THERMODYNAMIC FACTOR FOR A REGULAR SOLUTION: A SIGN ERROR IN W

Premises and conventions
- Model InGaAs: In and Ga mix on the group III sublattice. y = In site fraction, N = group III sites per volume (constant), C = Ny.
- Free energy per group III site:
  g = (1−y)g_Ga + y g_In + W y(1−y) + kB T [y ln y + (1−y) ln(1−y)]
- W is independent of y. W > 0 raises the energy of the mixture above that of the separated components: clustering.
- T is uniform; strain and gradient energies are left out.
- In flux relative to the lattice: J = −M C dμ/dx, with M > 0 and μ the In chemical potential.
- Dₜ = M kB T is the tracer diffusivity at the local y. The intrinsic diffusivity D is defined by J = −D dC/dx.

WRONG ATTEMPT (the sign of W is reversed)
(1) Interaction term in g: −W y(1−y), with W > 0 still read as clustering.   ✗
(2) μ = g_In + kB T ln y − W(1−y)²   ✗
(3) dμ/dy = kB T/y + 2W(1−y)   ✗
(4) D_wrong = Dₜ[1 + 2W y(1−y)/(kB T)]   ✗
Wrong conclusion: clustering speeds up intermixing.

Symptom
- With n_In and n_Ga atoms on the sublattice, μ = ∂[(n_In + n_Ga) g]/∂n_In = g + (1−y) dg/dy.
- Hence dμ/dy = (1−y) d²g/dy². Since M > 0, D must have the sign of d²g/dy².
- Test at y = 1/2, W = 4 kB T: d²g/dy² = 4 kB T − 2W = −4 kB T. D must be negative, so In must flow up its gradient.
- Line (4) gives +3Dₜ. Contradiction.

Faulty line
Line (1). It gives the mixture a lower energy than the separated components, which is ordering under the stated convention. Lines (2) to (4) follow correctly from it and carry the wrong sign along.

Mended derivation
(1') Interaction term in g: +W y(1−y).
(2') Its share of μ: W y(1−y) + (1−y)W(1−2y) = W(1−y)². The entropy terms give kB T ln y. So
  μ = g_In + kB T ln y + W(1−y)²
(3') dμ/dy = kB T/y − 2W(1−y)
(4') J = −M N y (dμ/dy)(dy/dx) = −M[kB T − 2W y(1−y)] dC/dx

RESULT: D = Dₜ[1 − 2W y(1−y)/(kB T)]

Checks
- Dilute: y → 0 gives D/Dₜ → 1.
- Spinodal: D = Dₜ [y(1−y)/(kB T)] d²g/dy², so D = 0 where d²g/dy² = 0.
- Symptom case y = 1/2, W = 4 kB T: D = −Dₜ, the required sign.

The correct D/Dₜ is negative between y = 0.146 and y = 0.854, while the wrong one never falls below 1. Both are plotted against y at fixed W = 4 kB T; they agree only at the ends, y = 0 and y = 1, and differ most at y = 1/2.

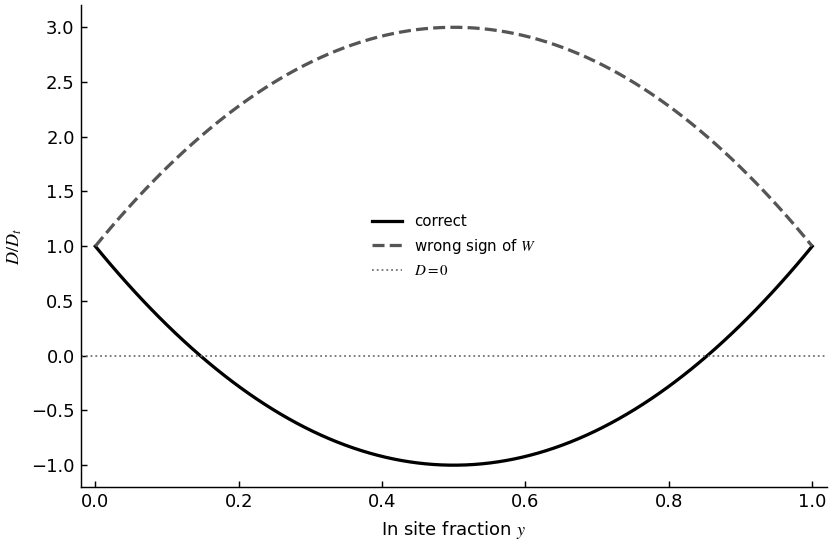

Size of the error at 850 °C
- Composition y = 0.5; assumed W = 60 meV per group III site; kB T = 96.8 meV.
- 2W y(1−y)/(kB T) = 0.310

  Correct: D/Dₜ = 0.690
  Wrong:   D_wrong/Dₜ = 1.31
  Ratio:   D_wrong/D = 1.90

- At a given dC/dx and Dₜ, the slip multiplies the predicted In flux by this ratio. In this model clustering slows intermixing; the wrong sign makes it look faster than tracer diffusion.
- The three values rest on the assumed W and belong to the model alloy.